Sidewall dose in a rotating trench: four beam directions match the dose at the mouth and at one chosen depth

Student: I have a phosphorus implant into a deep trench of a silicon power device. The wafer turns continuously under a tilted beam. How much dose reaches the wall at depth z?

Lecturer: First the premises. The beam is parallel, and ions travel straight until they stop at the first surface they meet. Reflected ions are left out. The walls are vertical, the trench has width w, and its ends are too far away to shade our strip of wall. Depth z is measured down from the mouth. The beam makes a fixed angle θ with the wafer normal, with 0 < θ < 90°. The wafer turns about its normal at constant speed, through a whole number of turns, under constant beam current.

Student: And the dose Q?

Lecturer: Q is the total number of ions per area perpendicular to the beam. Let φ be the azimuth between the beam's horizontal component and the direction pointing straight into our wall. If all of Q arrived at one φ, an unshaded wall would receive Q sin θ cos φ per wall area when cos φ > 0, and nothing otherwise.

Student: The wall faces the beam for half of each turn. Why isn't the answer Q sin θ/2?

Lecturer: Because cos φ varies during that half turn, and its mean there is 2/π. Half of 2/π is 1/π, so the unshaded wall receives

D₀ = Q sin θ/π.

Student: Then the opposite edge of the trench gets in the way.

Lecturer: Follow an ion back from depth z to the mouth. It has crossed a distance z tan θ cos φ perpendicular to the walls. It came through the opening if that distance is at most w. With

u = w/(z tan θ),

the condition is cos φ ≤ u. Down to z₀ = w/tan θ we have u ≥ 1, and no azimuth is shaded. Below z₀, define β = arccos u. The wall is shaded for |φ| < β and lit for β < |φ| < 90°.

Student: Before you integrate over everything, can I see it with a handful of beam directions?

Lecturer: Yes. Pick one depth z* below z₀ and use its β, in radians. Replace the rotation by fixed stops. For our wall there are two:

Stop a stands for the shaded arc. Its dose is Qa = Qβ/π, and its azimuth satisfies cos φa = sin β/β.

Stop b stands for the two lit arcs. Its dose is Qb = Q(1/2 − β/π), and its azimuth satisfies cos φb = (1 − sin β)/(π/2 − β).

Two mirror-image stops serve the opposite wall. The four doses add up to Q.

Student: That looks like fitting. You chose the azimuths to get the answer.

Lecturer: I chose them by a rule that doesn't use the answer. Each dose is the fraction of the turn taken by its arcs, and each cosine is the mean of cos φ over those arcs. On 0 < φ < 90° the cosine falls steadily, so the mean over the shaded arc exceeds cos β = u, and the mean over the lit arcs is below u. At z*, stop a is therefore shaded and stop b is lit.

Student: So I add up the doses?

Lecturer: Near the mouth both stops contribute:

Qa sin θ cos φa + Qb sin θ cos φb = (Q sin θ/π)[sin β + (1 − sin β)] = Q sin θ/π.

At z* stop b alone contributes:

D(z*) = (Q sin θ/π)(1 − sin β) = (Q sin θ/π)[1 − √(1 − u²)].

Student: Could two stops, one for each wall, match both the mouth dose and the dose at z*?

Lecturer: No. With one stop per wall, the dose at z* is either its full mouth value or zero. The required fraction 1 − sin β lies strictly between 0 and 1. To match both the mouth dose and the dose at z*, each wall needs two stops facing it, and no azimuth faces both walls. Four is the minimum for that.

Student: Now the continuous rotation, please. I want to see that the four stops haven't hidden anything.

Lecturer: An arc dφ carries dose Q dφ/(2π). Below z₀, the two lit arcs give

D(z) = 2 · (Q sin θ/2π) ∫ from β to π/2 of cos φ dφ = (Q sin θ/π)(1 − sin β).

Since sin β = √(1 − u²), the general statement is

D(z) = Q sin θ/π for z ≤ w/tan θ,
D(z) = (Q sin θ/π)[1 − √(1 − (w/(z tan θ))²)] for z > w/tan θ.

The four-stop model gives the same value at z*. Since z* was any depth below z₀, rebuilding the stops for each depth reproduces the whole lower branch.

Student: Let me have numbers.

Lecturer: Take Q = 10¹⁴ cm⁻², θ = 10°, w = 2 µm and a trench 50 µm deep. Full exposure ends at z₀ = 11.3 µm, and the wall above that depth receives 5.53 × 10¹² cm⁻². Choose z* = 20 µm. Then u = 0.567 and β = 55.4°.

Stop a: azimuth 31.7°, dose 3.08 × 10¹³ cm⁻², reaching down to 13.3 µm.
Stop b: azimuth 73.0°, dose 1.92 × 10¹³ cm⁻², reaching down to 38.8 µm.

These doses are per area perpendicular to the beam. Each reach is w/(tan θ cos φ) for that stop. At z* the wall receives 9.75 × 10¹¹ cm⁻² from the stops and 9.75 × 10¹¹ cm⁻² from the rotation.

Student: One matching depth doesn't impress me. Keep those four stops and move along the wall.

Lecturer: Here are the wall doses in cm⁻²:

Depth (µm) | continuous rotation | same four stops
5 | 5.53 × 10¹² | 5.53 × 10¹²
12 | 3.72 × 10¹² | 5.53 × 10¹²
20 | 9.75 × 10¹¹ | 9.75 × 10¹¹
30 | 4.10 × 10¹¹ | 9.75 × 10¹¹
45 | 1.78 × 10¹¹ | 0

Student: So a single set of stops makes a staircase. At 30 µm it is too high, and at 45 µm it has gone dark.

Lecturer: Right. A fixed stop has a finite reach. The rotation includes azimuths arbitrarily close to 90°, where cos φ approaches zero and the reach grows without bound. Those azimuths make the tail. For small u, 1 − √(1 − u²) approaches u²/2, so far down

D(z) → Q w² cos²θ/(2π z² sin θ).

This is a 1/z² fall.

The smooth curve falls steadily, while the markers for the four stops drop in two steps and lie on the curve only at z* = 20 µm. Both show the wall dose divided by its mouth value D₀, from 12 µm, just below z₀, down to the floor at 50 µm. The tilt is held at θ = 10° and the width at w = 2 µm, and the stops stay as set for z*.

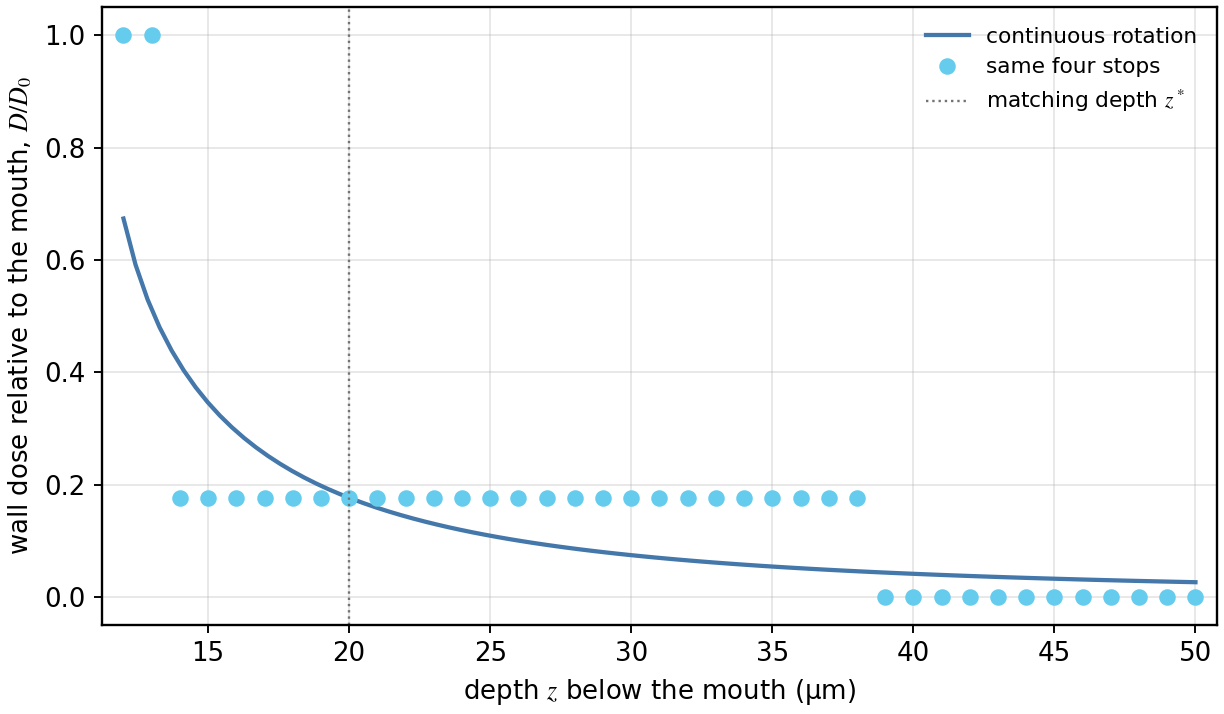

Student: Do the staircase and the smooth curve at least account for the same ions?

Lecturer: Imagine the walls continuing down without a floor. Per unit trench length, Q w cos θ ions enter, and by symmetry each wall must collect half. For the rotation, substituting u = z₀/z gives

∫ from 0 to ∞ of D dz = (Q sin θ/π) z₀ {1 + ∫ from 0 to 1 of [1 − √(1 − u²)]/u² du}.

The last integral is π/2 − 1, so the result is Q w cos θ/2. For the stops, dose on the wall times reach gives Qa w cos θ + Qb w cos θ, which is also Q w cos θ/2.

Student: But my trench has a floor.

Lecturer: The floor intercepts the ions that would have landed on the extended walls below it. For continuous rotation and your 50 µm trench, that is 7.25 % of the ions entering the mouth. The four stops send none there, since both reaches end above the floor. The wall formula itself holds unchanged down to the floor, because an ion that hits the wall at depth z has not passed any deeper point.

Student: One last objection. My recipe gives dose per area of wafer surface.

Lecturer: Call that Qs. A tilted surface spreads the beam, so Qs = Q cos θ. Put Q = Qs/cos θ into both branches, and the upper wall dose becomes Qs tan θ/π. The depth z₀ and the bracket stay as they are.